BGK SLIP COEFFICIENT OF THE KRAMERS PROBLEM

RESULT

A gas fills the half-space n > 0 above a plane wall at rest. Far from the wall its tangential velocity u grows linearly with the distance n, with gradient γ = du/dn. For the linearized BGK equation with diffuse reflection, the linear far field extrapolated to n = 0 has the value

u_s = ζ (η/p) √(2kT/m) du/dn,   (1)

ζ = −(1/π) ∫₀^∞ ln g(t) dt = (1/π) ∫₀^∞ arccot E(v) dv = 1.0162,   (2)

g(t) = 2t² [1 − √π t exp(t²) erfc(t)],   E(v) = erfi(v) − exp(v²)/(√π v).

Here η is the viscosity, p the pressure, T the temperature, m the molecular mass and k in (1) Boltzmann's constant. The function erfi(v) is (2/√π) ∫₀^v exp(q²) dq, and arccot takes values between 0 and π. Maxwell's estimate has √π/2 = 0.8862 in place of ζ. The BGK coefficient is larger by 14.7 percent.

PREMISES AND CONVENTIONS

1. The flow is steady and depends on n alone. Pressure and temperature are uniform, and the wall has the gas temperature.

2. The distribution f obeys the BGK equation v_n ∂f/∂n = (f_M − f)/τ. The relaxation time τ is constant, and f_M is the Maxwellian with the local density, velocity and temperature of f.

3. Terms of second order in u/v₀ are dropped, where v₀ = √(2kT/m).

4. Reflection is diffuse: molecules leaving the wall have zero mean tangential velocity.

5. The solution sought has the velocity u = γ(n + ζℓ) plus a wall-layer part that is bounded and integrable over n > 0. The length is ℓ = v₀τ.

For a function F of the dimensionless normal velocity c = v_n/v₀, write

⟨F⟩ = (1/√π) ∫ F(c) exp(−c²) dc over all real c,
⟨F⟩₊ = the same integral over c > 0.

STEP 1. REDUCTION TO ONE VELOCITY VARIABLE

Let f₀ be the uniform Maxwellian at rest. The shear disturbance is odd in the tangential velocity v_t, a parity that the equation and the wall condition preserve. It therefore changes neither density, nor temperature, nor normal velocity, and to first order

f_M = f₀ (1 + m v_t u/kT).

Let z(n, v_n) be the mean tangential velocity of the molecules with normal velocity v_n, that is, the integral of v_t f over both tangential velocities divided by the same integral of f₀. The mean of v_t² in f₀ is kT/m, so f_M contributes u. Multiplying the BGK equation by v_t and integrating gives

v_n ∂z/∂n = (u − z)/τ,   u = ⟨z⟩.

With x = n/ℓ, z = γℓ Z and u = γℓ U this becomes

c ∂Z/∂x + Z = U(x),   U = ⟨Z⟩,   Z(0, c) = 0 for c > 0.   (3)

By premise 5, U(x) = x + ζ + w(x), with w bounded and integrable.

STEP 2. THE LENGTH ℓ IN TERMS OF VISCOSITY

The function Z = x + ζ − c satisfies the differential equation in (3), because c + (x + ζ − c) = x + ζ, and its average is x + ζ. It is the bulk solution. Its flux of tangential momentum is

ρ v₀ γℓ ⟨c(x + ζ − c)⟩ = −ρ v₀ γℓ/2 = −(ρ v₀²/2) τγ = −pτγ,

since ⟨c⟩ = 0, ⟨c²⟩ = 1/2 and p = ρv₀²/2, with ρ the mass density. Newton's law sets this flux equal to −ηγ. Hence η = pτ and

ℓ = (η/p) √(2kT/m).

The extrapolated bulk velocity at the wall is γℓζ, which is (1). It remains to find ζ.

STEP 3. LAPLACE TRANSFORM

Let Û(s) = ∫₀^∞ exp(−sx) U(x) dx for Re s > 0. Transforming (3) gives, for each c,

(1 + sc) Ẑ(s, c) = Û(s) + c Z(0, c).

Take s not real, so that 1 + sc does not vanish. Divide by 1 + sc and average over c. The wall condition removes c > 0 from the last term, and replacing c by −c there yields

Û(s) [1 − ⟨1/(1 + sc)⟩] = G(s),   G(s) = −⟨c Z(0, −c)/(1 − sc)⟩₊.

The part of 1/(1 + sc) even in c is 1/(1 − s²c²), so the bracket equals −⟨s²c²/(1 − s²c²)⟩. On the imaginary axis, s = iκ, this is κ²M(κ)/2 with

M(κ) = 2⟨c²/(1 + κ²c²)⟩.   (4)

All terms have limits on the axis for κ ≠ 0. With κ² = −s² the equation there reads

−(1/2) s² M(κ) Û(s) = G(s).   (5)

The function M is positive, even and continuously differentiable, with M(0) = 1. For large κ, κ²M(κ) tends to 2. The integral ∫ exp(−c²)/(c² + t²) dc = (π/t) exp(t²) erfc(t), over all real c, gives M(1/t) = g(t) for t > 0.

STEP 4. FACTORIZATION

For Re s > 0 define

Φ(s) = exp{ −(s/π) ∫₀^∞ ln M(κ)/(s² + κ²) dκ }.   (6)

The kernel s/(s² + κ²) is half the sum of 1/(s − iκ) and 1/(s + iκ). Its real part is positive and integrates to π/2 over κ > 0. As s approaches the imaginary axis, the real part of the exponent therefore tends to −(1/2) ln M(κ), by the Poisson formula for the half-plane. Because ln M is locally Lipschitz, Φ is continuous up to the axis. Φ takes complex conjugate values at conjugate points, so

Φ(iκ) Φ(−iκ) = |Φ(iκ)|² = 1/M(κ).   (7)

A bound on Φ follows from the identity

ln(1 + s) = (s/π) ∫₀^∞ ln(1 + κ²)/(s² + κ²) dκ.

Adding the two exponents gives

ln[Φ(s)/(1 + s)] = −(s/π) ∫₀^∞ ln[(1 + κ²)M(κ)]/(s² + κ²) dκ.   (8)

The product (1 + κ²)M is continuous and positive, with limits 1 at κ = 0 and 2 at infinity, so it lies between two positive constants. Since the real part of the kernel is positive with finite integral, |Φ(s)|/|1 + s| also lies between two positive constants.

STEP 5. LIOUVILLE'S THEOREM

Inserting (7) in (5) gives, on the imaginary axis,

s² Û(s)/Φ(s) = −2 G(s) Φ(−s).   (9)

The left side is analytic for Re s > 0. There s²Û = 1 + ζs + s²ŵ(s), where ŵ is the transform of w. Since w is integrable, ŵ is bounded and continuous up to the axis. Hence the left side is continuous up to the axis and grows at most like |s|.

The right side is analytic for Re s < 0. Solving (3) along c < 0 without exponential growth gives

Z(0, −c) = (1/c) ∫₀^∞ U(x) exp(−x/c) dx = Û(1/c)/c,   c > 0,   (10)

which is bounded by a constant plus c. For Re s ≤ 0 the modulus |1 − sc| is at least 1 and at least |s|c. Thus G is continuous up to the axis, and both G and sG are bounded. With the bound on Φ from Step 4, the right side of (9) is bounded.

The two sides agree on the axis, at s = 0 by continuity, and so form one entire function. Its growth is at most linear, so by Liouville's theorem it is a polynomial of degree at most one. Being bounded for Re s < 0, it is a constant. At s = 0 the left side equals 1, since Φ(0) = 1. Therefore

s² Û(s) = Φ(s).   (11)

STEP 6. THE SLIP COEFFICIENT

For s → 0 through positive values, (s²Û − 1)/s = ζ + sŵ(s) tends to ζ. By (11) the same limit is that of (Φ − 1)/s, which equals the limit of (ln Φ)/s. Near κ = 0, ln M is of order κ², so ln M/κ² is integrable over κ > 0 and dominates the integrand in (6). Hence

ζ = −(1/π) ∫₀^∞ ln M(κ)/κ² dκ.

The substitution κ = 1/t, with dκ/κ² equal in magnitude to dt, turns this into the first form in (2).

STEP 7. THE RAPIDLY CONVERGENT FORM

By (4), for Re t > 0,

g(t) = 2⟨c²/(1 + c²/t²)⟩.

In the open quadrant Re t > 0, Im t < 0, the number 1/t² has a positive imaginary part. Each 1/(1 + c²/t²) with c ≠ 0 then has a negative one, and so has g(t). Thus g has no zero there, and the principal logarithm ln g is analytic.

The path of integration may be turned from the positive t axis to t = −iv with v > 0. On a small arc of radius r the integral is of order r |ln r|. On a large arc of radius r, the asymptotic series of erfc, valid uniformly in this closed quadrant, gives g = 1 − 3/(2t²) + O(1/t⁴), so the integral is of order 1/r. Both vanish in the limit, and

∫₀^∞ ln g(t) dt = −i ∫₀^∞ ln g(−iv) dv.

With erfc(−iv) = 1 + i erfi(v),

g(−iv) = 2√π v³ exp(−v²) [E(v) − i].

The factor before the bracket is positive, and the argument of E − i is −arccot E. The left side of the rotated integral is real, so it equals the real part of the right side:

∫₀^∞ ln g(t) dt = −∫₀^∞ arccot E(v) dv.

This proves the second form in (2) and gives ζ = 1.0162.

STEP 8. VELOCITY AT THE WALL AND MOMENT CHECKS

In (8) put κ = sq with s > 0. As s → ∞ the logarithm tends to ln 2, and the integral of 1/(1 + q²) over q > 0 is π/2, so Φ(s)/s tends to 1/√2. By (11) this is the limit of sÛ(s), which equals U(0) because U is continuous at the wall. The gas velocity at the wall is therefore

u(0) = γℓ/√2,   (12)

which is smaller than the extrapolated velocity γℓζ.

Equations (10) and (11) give the molecules arriving at the wall the mean tangential velocity γℓ Z(0, −c), with

Z(0, −c) = c Φ(1/c).

Since both sides of (9) equal 1, −2G(s) = 1/Φ(−s). Expanding this for s → 0 through negative values, to first order, yields two relations:

⟨c Z(0, −c)⟩₊ = 1/2,   ζ = 2⟨c² Z(0, −c)⟩₊.   (13)

The first states that the wall receives the shear stress of the bulk. The second gives ζ from the arriving molecules alone. Numerical integration of c Φ(1/c) reproduces both relations and the wall value ⟨Z(0, −c)⟩₊ = 1/√2.

STEP 9. MAXWELL'S ESTIMATE

Maxwell's assumption is that the arriving molecules keep the bulk distribution up to the wall: Z(0, −c) = a + c for c > 0, with a the slip coefficient. The momentum balance, the first relation in (13), then requires

⟨c(a + c)⟩₊ = a/(2√π) + 1/4 = 1/2,

so a = √π/2. The difference between ζ and a comes from the change of the arriving distribution within the wall layer.

How do the arriving molecules differ from those that Maxwell assumed? Plotted against c is Z(0, −c) − c, which is the constant a in Maxwell's assumption and would be ζ if the bulk solution held up to the wall. The BGK values lie below a for slow molecules and above it for fast ones, and they stay below ζ over the whole range shown.

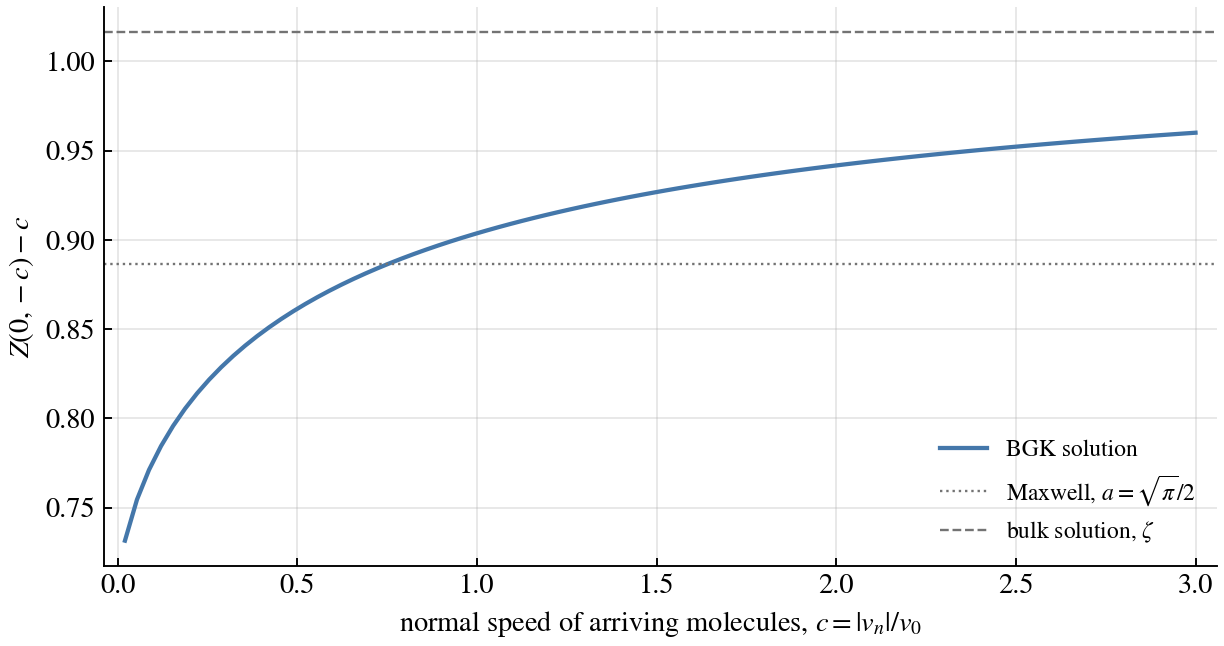

NUMERICAL ILLUSTRATION

Consider a model gas with the molecular mass of nitrogen, 28 amu, at 500 Pa and 300 K, with an assumed viscosity of 1.8 × 10⁻⁵ Pa s. The technical steel wall is modelled as a plane at rest with assumed fully diffuse reflection. The velocity gradient far from the wall is 1000 1/s.

The thermal speed is v₀ = √(2kT/m) = 422 m/s, and the length scale is

ℓ = ηv₀/p = 15.2 µm.

The slip length, the distance behind the wall at which the extrapolated velocity vanishes, is

ζℓ = 15.4 µm.

Maxwell's coefficient gives 13.5 µm instead. The slip velocity is

u_s = γζℓ = 15.4 mm/s,

while by (12) the gas at the wall moves at 10.7 mm/s. The expansion parameter of premise 3 has the value u(0)/v₀ = 2.55 × 10⁻⁵ at the wall. These values belong to the model with its assumed viscosity and reflection law.